# The infinite-swapping limit of replica exchange

## The process

Two copies of a system, called particles 1 and 2, have coordinates $x_1$ and $x_2$. Each coordinate is an angle on a circle, and both particles move in the same smooth, $2\pi$-periodic potential $U$. Two temperatures $T_1<T_2$ define $\beta_k=1/(k_BT_k)$ and the canonical densities

$$\pi_k(x)=\frac{e^{-\beta_kU(x)}}{Z_k},\qquad Z_k=\int_{-\pi}^{\pi}e^{-\beta_kU(x)}\,dx .$$

An average over $\pi_k$ is written $\langle\cdot\rangle_k$. We abbreviate $U_i=U(x_i)$, $U_i'=U'(x_i)$ and $\partial_i=\partial/\partial x_i$. An integral without limits runs over both angles, and periodicity removes the boundary terms when we integrate by parts.

A label $s=\pm$ records which particle holds which temperature. For $s=+$, particle 1 holds $T_1$ and particle 2 holds $T_2$. For $s=-$ the assignment is reversed. Let $\theta_{is}$ be the temperature of particle $i$ under label $s$. Between swaps the motion is overdamped:

$$dx_i=-\mu U_i'\,dt+\sqrt{2\mu k_B\theta_{is}}\;dW_i . \tag{1}$$

The $W_i$ are independent Wiener processes, and the mobility $\mu$ is a constant, the same at both temperatures.

A swap flips the label and leaves the positions unchanged. The label leaves the value $s$ at the rate $\nu a_s(x_1,x_2)$, where $\nu$ is the swap-attempt rate. The factors $a_\pm$ are positive, continuous and independent of $\nu$, and they obey

$$\frac{a_+}{a_-}=e^{\Delta},\qquad \Delta=(\beta_1-\beta_2)(U_1-U_2),\qquad a\equiv a_++a_-\ge 1 . \tag{2}$$

The Metropolis choice $a_\pm=\min(1,e^{\pm\Delta})$ and the heat-bath choice $a_\pm=1/(1+e^{\mp\Delta})$ both meet these conditions.

For a bounded observable $A(x)$, define the *cold reading* $C$ as its value on the particle that holds $T_1$: $C_+=A(x_1)$ and $C_-=A(x_2)$.

We seek three things as $\nu\to\infty$: the equation of motion of the positions, the density they sample, and the rule that recovers $\langle A\rangle_1$. At each prompt, write down your answer before reading on.

## Route A: eliminate the fast variable

### A1. The forward equations

Let $p_\pm(x_1,x_2,t)$ be the joint density of positions and label. The Fokker–Planck equation of (1), with gain and loss terms for the swaps, is

$$\partial_tp_\pm=L_\pm p_\pm\mp\nu\,(a_+p_+-a_-p_-), \tag{3}$$

$$L_sp=\mu\sum_i\partial_i\left(U_i'\,p+k_B\theta_{is}\,\partial_ip\right).$$

> **Predict.** Freeze both positions and let the swaps run. What fraction of the time does the label spend at $s=+$? Does it depend on the choice between Metropolis and heat-bath rates?

Gain and loss balance when $a_+p_+=a_-p_-$. The fraction is therefore

$$w=\frac{a_-}{a_++a_-}=\frac{1}{1+\exp[(\beta_1-\beta_2)(U_1-U_2)]}. \tag{4}$$

It depends on the rates through their ratio, so both choices give the same $w$.

### A2. Separate slow from fast

Introduce the position density $P=p_++p_-$ and the departure from local balance $q=p_+-wP$. Then

$$p_+=wP+q,\qquad p_-=(1-w)P-q .$$

Since $a_+w=a_-(1-w)$, the swap term in (3) becomes $a_+p_+-a_-p_-=aq$.

> **Predict.** Which of $P$ and $q$ has an equation of motion that contains $\nu$?

Adding the two equations (3) cancels the swap terms:

$$\partial_tP=L_+(wP)+L_-\big((1-w)P\big)+\mu k_B(T_1-T_2)(\partial_1^2-\partial_2^2)\,q . \tag{5}$$

The rate $\nu$ appears in the other equation. From $\partial_tq=\partial_tp_+-w\,\partial_tP$ we get

$$\partial_tq=-\nu a\,q+R,\qquad R=(1-w)L_+p_+-wL_-p_- .$$

At each pair of positions this integrates to

$$q(t)=q(0)\,e^{-\nu at}+\int_0^te^{-\nu a(t-t')}R(t')\,dt' .$$

We now assume that $p_\pm$ and their first two spatial derivatives stay bounded, uniformly in $\nu$, over the time interval considered, and that $P$ has a limit as $\nu\to\infty$. Then $|R|\le M$ for some constant $M$. With $a\ge1$,

$$|q(t)|\le|q(0)|\,e^{-\nu t}+\frac{M}{\nu}. \tag{6}$$

Thus $q$ tends to zero at every $t>0$. To remove the last term of (5), multiply by a smooth test function and integrate by parts twice. The derivatives move onto the test function, and the integral vanishes with $q$.

### A3. The limiting dynamics

> **Predict.** Insert $L_\pm$ into the first two terms of (5). What happens to the force? Does the resulting temperature stand inside or outside the derivatives?

The force is the same under both labels, so its weights add to one. The constants $\theta_{is}$ multiply $wP$ and $(1-w)P$ under both derivatives. The limit of (5) is

$$\partial_tP=\mu\sum_i\partial_i\left[U_i'P+k_B\,\partial_i(\Theta_iP)\right], \tag{7}$$

with the noise temperatures

$$\Theta_1=wT_1+(1-w)T_2,\qquad \Theta_2=wT_2+(1-w)T_1 . \tag{8}$$

A diffusion coefficient under both derivatives belongs to the Itô convention. Equation (7) is therefore the Fokker–Planck equation of the Itô process

$$dx_i=-\mu U_i'\,dt+\sqrt{2\mu k_B\Theta_i(x_1,x_2)}\;dW_i . \tag{9}$$

The convention is part of the result. Reading (9) in the Stratonovich sense would add the drift $\tfrac12\mu k_B\,\partial_i\Theta_i$, and

$$\partial_1\Theta_1=(T_2-T_1)(\beta_1-\beta_2)\,w(1-w)\,U_1'$$

differs from zero wherever particle 1 feels a force.

### A4. The stationary density

Set $b_+=e^{-\beta_1U_1-\beta_2U_2}$ and $b_-=e^{-\beta_2U_1-\beta_1U_2}$. Their ratio is $b_-/b_+=e^\Delta$, so

$$w=\frac{b_+}{b_++b_-},\qquad \Theta_1=\frac{T_1b_++T_2b_-}{b_++b_-}.$$

> **Predict.** Which $P$ makes the square bracket in (7) vanish? Look at the denominator of $\Theta_1$.

Try $P=b_++b_-$. Because $k_BT_k\beta_k=1$,

$$k_B\,\partial_1(\Theta_1P)=k_B\,\partial_1(T_1b_++T_2b_-)=-U_1'\,(b_++b_-).$$

The bracket vanishes for $i=1$, and exchanging the particles gives the same for $i=2$. Each $b_\pm$ integrates to $Z_1Z_2$, so the normalised solution is the symmetrised density

$$\rho(x_1,x_2)=\tfrac12\left[\pi_1(x_1)\pi_2(x_2)+\pi_2(x_1)\pi_1(x_2)\right]. \tag{10}$$

A diffusion on a torus with smooth coefficients and noise bounded away from zero has a unique stationary density, and its time averages converge to averages over that density. This ergodic theorem applies to (9), since $\Theta_i\ge T_1$.

### A5. Recover the canonical average

> **Predict.** The label has disappeared from (9). What replaces the cold reading?

At finite $\nu$ the expected cold reading is

$$\int\left[A(x_1)p_++A(x_2)p_-\right]=\int P\left[wA(x_1)+(1-w)A(x_2)\right]+\int q\left[A(x_1)-A(x_2)\right].$$

The last integral vanishes in the limit by (6). In the stationary state $P=\rho$, and

$$\rho w=\tfrac12\pi_1(x_1)\pi_2(x_2),\qquad \rho(1-w)=\tfrac12\pi_2(x_1)\pi_1(x_2).$$

Each of the two remaining terms then integrates to $\tfrac12\langle A\rangle_1$. Writing $\langle\cdot\rangle_\rho$ for the average over $\rho$, we obtain

$$\langle A\rangle_1=\big\langle\,wA(x_1)+(1-w)A(x_2)\,\big\rangle_\rho . \tag{11}$$

Exchanging $w$ and $1-w$ gives $\langle A\rangle_2$ from the same trajectory.

## Route B: minimise a quadratic functional

This route starts again from (1) and (2). It works with observables and obtains the limit from a variational principle.

### B1. A symmetric generator

Let $f=(f_+,f_-)$ be a function of positions and label. The generator $G$ gives the rate of change of its expected value. Itô's formula and the jump rates yield

$$(Gf)_s=\sum_i\left(-\mu U_i'\,\partial_if_s+\mu k_B\theta_{is}\,\partial_i^2f_s\right)+\nu a_s\,(f_{-s}-f_s).$$

Define a normalised density on positions and label by

$$m_+=\tfrac12\pi_1(x_1)\pi_2(x_2),\qquad m_-=\tfrac12\pi_2(x_1)\pi_1(x_2).$$

Differentiation gives the first of the following identities. The second, detailed balance, follows from $m_-/m_+=e^\Delta$ and (2):

$$k_B\theta_{is}\,\partial_im_s=-U_i'\,m_s,\qquad m_+a_+=m_-a_-\equiv\kappa . \tag{12}$$

Use the scalar product $(h,f)=\sum_s\int m_sh_sf_s$, with norm $\|f\|$.

> **Predict.** Evaluate $-(h,Gf)$. Is it symmetric in $h$ and $f$?

By the first identity, the diffusion part of $m_s(Gf)_s$ equals $\mu k_B\sum_i\theta_{is}\,\partial_i(m_s\partial_if_s)$, which we integrate by parts. By the second, the two swap terms combine into one product. The result is symmetric:

$$-(h,Gf)=D(h,f)+\nu S(h,f), \tag{13}$$

$$D(h,f)=\mu k_B\sum_{s,i}\int m_s\theta_{is}\,\partial_ih_s\,\partial_if_s,\qquad S(h,f)=\int\kappa\,(h_+-h_-)(f_+-f_-).$$

Write $D(f)$ and $S(f)$ when $h=f$. Both are non-negative. Taking $h=1$ gives $(1,Gf)=0$ for every $f$, so $m$ is stationary at every swap rate.

### B2. Condition on the positions

> **Predict.** In the state $m$, you are shown the positions but not the label. What is their density, and what probability do you assign to $s=+$?

Summing over the label and applying Bayes' rule give

$$\rho=m_++m_-,\qquad w=\frac{m_+}{\rho}=\frac{1}{1+e^\Delta},$$

which are (10) and (4). For any $g=(g_+,g_-)$, the conditional mean at given positions is $\bar g=wg_++(1-w)g_-$.

Under either label, the particle holding $T_1$ has the density $\pi_1$, so the cold reading has mean $\langle A\rangle_1$. By the law of total expectation its conditional mean $\bar C=wA(x_1)+(1-w)A(x_2)$ has the same mean. This is (11), here shown to hold in the stationary state at finite $\nu$ as well.

At given positions, $C$ takes two values with probabilities $w$ and $1-w$. The law of total variance therefore gives

$$\operatorname{Var}C=\operatorname{Var}\bar C+\big\langle\,w(1-w)\,[A(x_1)-A(x_2)]^2\,\big\rangle_\rho . \tag{14}$$

For a single equilibrium sample, the weighted reading has a variance no larger than that of the cold reading.

### B3. The swap rate as a penalty

Take a bounded $g$ and a number $z>0$. Let $u_\nu$ be the Laplace transform in time, at argument $z$, of the expected value of $g$, regarded as a function of the starting positions and label. It solves the resolvent equation $(z-G)u_\nu=g$.

By (13), this equation is the condition for a minimum of the strictly convex functional

$$Q_\nu(f)=z\|f\|^2+D(f)+\nu S(f)-2(g,f)$$

over functions with square-integrable first derivatives.

> **Predict.** The swap rate multiplies a non-negative term. What must the minimiser do as $\nu$ grows?

It must drive that term to zero. To prove this, note that $Q_\nu(u_\nu)\le Q_\nu(0)=0$. Completing the square gives $z\|f\|^2-2(g,f)\ge-\|g\|^2/z$, and the Cauchy–Schwarz inequality gives $(g,f)\le\|g\|\,\|f\|$. Hence

$$D(u_\nu)+\nu S(u_\nu)\le\frac{\|g\|^2}{z},\qquad \|u_\nu\|\le\frac{2\|g\|}{z}. \tag{15}$$

The functions $u_\nu$ and their gradients are thus bounded in mean square. By Rellich's theorem on the torus, every sequence $\nu\to\infty$ has a subsequence along which $u_\nu$ converges in mean square, with weakly converging gradients. Call the limit $u$.

The bound (15) forces $S(u)=0$. Since $\kappa>0$, this means $u_+=u_-$: the limit does not depend on the label.

Now let $f$ be any label-independent function, and let $Q_0$ be the functional without its swap term. Then

$$Q_0(u_\nu)\le Q_\nu(u_\nu)\le Q_\nu(f)=Q_0(f).$$

The form $D$ is lower semicontinuous under weak convergence, so $Q_0(u)\le Q_0(f)$. Thus $u$ minimises $Q_0$ among label-independent functions. That minimiser is unique, so every subsequence has the same limit and the whole family $u_\nu$ converges to it.

### B4. Read off the dynamics

> **Predict.** Put $f_+=f_-=f$ into $D$ and carry out the sum over labels. Which temperature multiplies $(\partial_1f)^2$?

The sum is $m_+T_1+m_-T_2=\rho\,[wT_1+(1-w)T_2]$. In general $\sum_sm_s\theta_{is}=\rho\,\Theta_i$, with the $\Theta_i$ of (8). The restricted functional is

$$Q_0(f)=\int\rho\left[zf^2+\mu k_B\sum_i\Theta_i(\partial_if)^2-2\bar gf\right].$$

Its Euler–Lagrange equation is $(z-G_\infty)u=\bar g$, where

$$G_\infty f=\frac{\mu k_B}{\rho}\sum_i\partial_i\left(\rho\,\Theta_i\,\partial_if\right).$$

Summing the first identity of (12) over $s$ gives $k_B\,\partial_i(\rho\Theta_i)=-U_i'\rho$. The product rule then yields

$$G_\infty f=\sum_i\left(-\mu U_i'\,\partial_if+\mu k_B\Theta_i\,\partial_i^2f\right).$$

This is the generator of the Itô process (9). Its divergence form shows that $\int\rho\,G_\infty f=0$, so $\rho$ is stationary. The source $g$ has been replaced by $\bar g$, which for the cold reading is the weighted observable in (11). Route B has now produced the dynamics, the density and the estimator.

### B5. A consequence for relaxation

> **Predict.** Can faster swapping lower the spectral gap, the slowest relaxation rate of the process?

By the Rayleigh–Ritz principle the gap is

$$\lambda(\nu)=\min_{(1,f)=0}\frac{D(f)+\nu S(f)}{\|f\|^2}.$$

The quotient is non-decreasing in $\nu$ for each $f$, so its minimum is non-decreasing too. Restricting the minimum to label-independent functions cannot lower it, and gives the gap $\lambda_\infty$ of $G_\infty$. Hence $\lambda(\nu)\le\lambda_\infty$ at every finite swap rate.

## More than two temperatures

Take $K$ particles and $K$ temperatures. The label becomes a permutation $\sigma$, under which particle $i$ holds $T_{\sigma(i)}$. Let

$$m_\sigma=\frac{1}{K!}\prod_i\pi_{\sigma(i)}(x_i),\qquad \rho=\sum_\sigma m_\sigma .$$

We require positive swap rates that obey detailed balance with respect to $m_\sigma$, for a set of pair exchanges that connects all permutations.

> **Predict.** How many weights replace $w$ and $1-w$? Do they contain the partition functions?

In Route A, the label at frozen positions is an irreducible Markov chain, whose unique stationary distribution is $m_\sigma/\rho$. In Route B, $S$ becomes a sum of squared differences between connected permutations, and its vanishing makes $f$ independent of $\sigma$. Both lead to $K!$ weights, one for each permutation:

$$w_\sigma=\frac{m_\sigma}{\rho}=\frac{\exp\left[-\sum_i\beta_{\sigma(i)}U_i\right]}{\sum_\tau\exp\left[-\sum_i\beta_{\tau(i)}U_i\right]} .$$

The product $Z_1\cdots Z_K$ is common to all terms and cancels. The probability that particle $i$ holds $T_k$ is $\eta_{ik}=\sum_{\sigma:\,\sigma(i)=k}w_\sigma$. The same sums over labels as before give

$$\Theta_i=\sum_k\eta_{ik}T_k,\qquad \langle A\rangle_k=\Big\langle\sum_i\eta_{ik}A(x_i)\Big\rangle_\rho .$$

Three temperatures have 6 weights, and ten temperatures have 3.63 × 10⁶.

## What each route assumes

**Both routes** use overdamped motion with independent noises, a smooth potential on a compact coordinate, and instantaneous swaps that leave the positions unchanged. Both use one mobility for the two temperatures. With mobilities $\mu_1$ at $T_1$ and $\mu_2$ at $T_2$, the sum in step A3 would instead give particle 1 the drift $-[w\mu_1+(1-w)\mu_2]\,U_1'$ and the diffusion coefficient $k_B[w\mu_1T_1+(1-w)\mu_2T_2]$.

**Route A** assumes that the densities and their first two derivatives are bounded uniformly in $\nu$, and that $P$ converges. It uses the lower bound on $a$ to make the label relax at every position. It reaches (7) without detailed balance, since that step works for any such rates with $w=a_-/a$. The ratio in (2) enters when $w$ is evaluated and $\rho$ is identified. The route gives the time-dependent bound (6) for an initial state that need not be in equilibrium.

**Route B** needs detailed balance from the start, because (13) rests on it. It uses compactness for Rellich's theorem and $\kappa>0$ to remove the label. It derives the bounds it needs and takes no derivative of $a_\pm$, so it covers the Metropolis rates with their kink at $\Delta=0$. Its limit is convergence in mean square of Laplace-transformed expectation values. It also gives the variance identity (14) and the ordering of the gaps.

## A worked torsion

Let $x$ be the torsion angle of a model process-gas molecule with a four-atom backbone, measured from the trans conformation, with

$$U(x)=\tfrac12V_1(1-\cos x)+\tfrac12V_3(1-\cos3x).$$

The assumed parameters are $V_1$ = 50 meV and $V_3$ = 140 meV, so the numbers below belong to this model. It has a trans well at $x=0$, gauche wells near $\pm2\pi/3$, and barriers between trans and gauche near $\pm\pi/3$. The temperatures are $T_1$ = 200 K and $T_2$ = 500 K.

> **Predict.** Particle 2 sits in the trans well while particle 1 climbs to $x_1=\pi/3$. What happens to the two noise temperatures?

Equations (4) and (8) give:

| $x_1$ | $x_2$ | $U_1-U_2$ (meV) | $w$ | $\Theta_1$ (K) | $\Theta_2$ (K) |
|---|---|---|---|---|---|
| $0$ | $0$ | 0 | 1/2 | 350.0 | 350.0 |
| $2\pi/3$ | $0$ | 37.5 | 0.213 | 436.0 | 264.0 |
| $\pi/3$ | $0$ | 152.5 | 0.00492 | 498.5 | 201.5 |

The particle with the higher energy receives the stronger noise, because $U_1>U_2$ implies $w<1/2$. The sum $\Theta_1+\Theta_2$ stays equal to $T_1+T_2$. In the last row, $\Theta_1$ is within one per cent of $T_2$.

The two noise temperatures of (8) mirror each other about their mean of 350 K as particle 1 turns from $x_1=0$ to $\pi$, with particle 2 held in the trans well at $x_2=0$. On the barriers near $\pi/3$ and at $\pi$, $\Theta_1$ almost reaches $T_2$ = 500 K, while $\Theta_2$ falls almost to $T_1$ = 200 K. In the gauche well near $2\pi/3$ the energy difference is smaller, and both move back towards the mean.

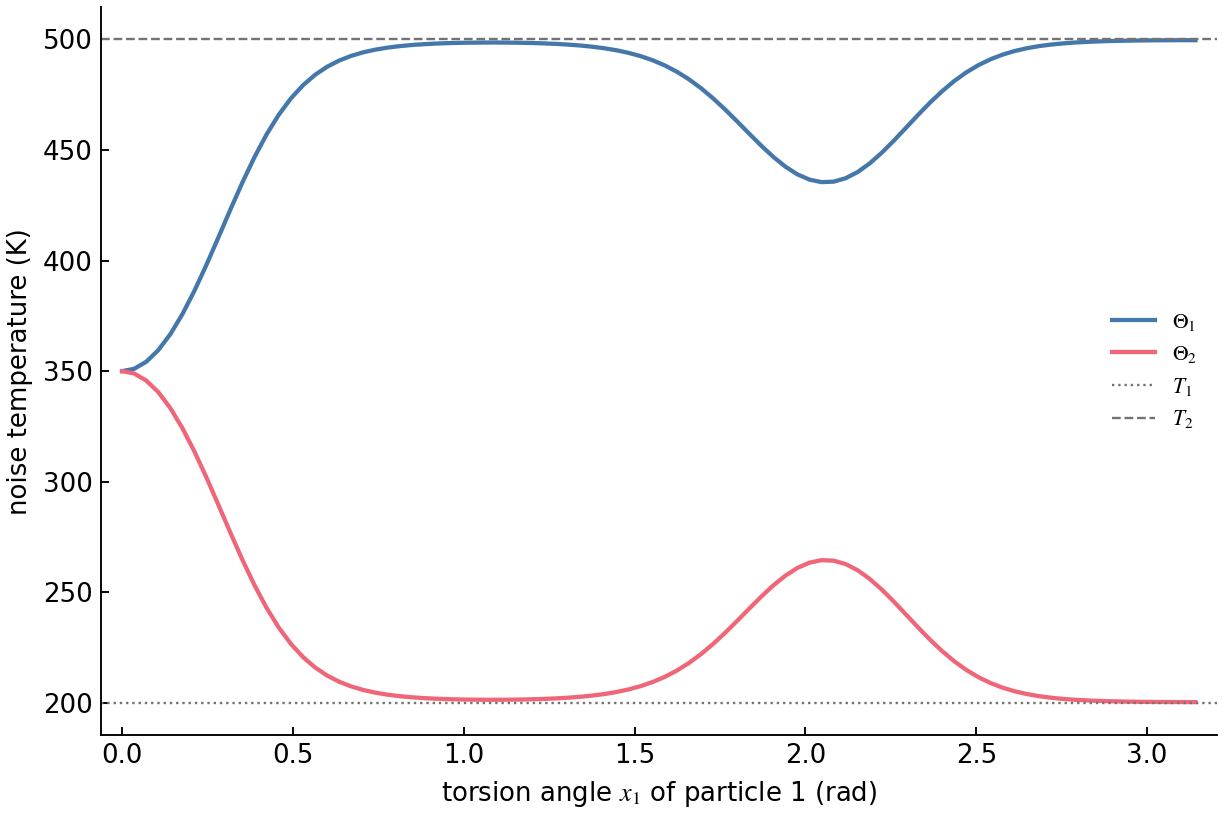

Now let $A$ be 1 for $\pi/3<|x|\le\pi$ and 0 otherwise, so that its mean is the gauche fraction. One-dimensional integration over $\pi_1$ and $\pi_2$ gives $\langle A\rangle_1$ = 0.194 and $\langle A\rangle_2$ = 0.470.

> **Predict.** What do you obtain by averaging $A(x_1)$ along a trajectory of (9) without weights?

Integrating (10) over $x_2$ leaves $(\pi_1+\pi_2)/2$. The unweighted average is therefore the mean of the two gauche fractions, 0.332. The weighted double integral (11) gives 0.194, the fraction at $T_1$, and exchanging the weights gives 0.470, the fraction at $T_2$.

Since $A^2=A$, the cold reading has the variance $\langle A\rangle_1(1-\langle A\rangle_1)$ = 0.157. The last term of (14) is 0.0677, which leaves the weighted reading with a variance of 0.0888 per equilibrium sample.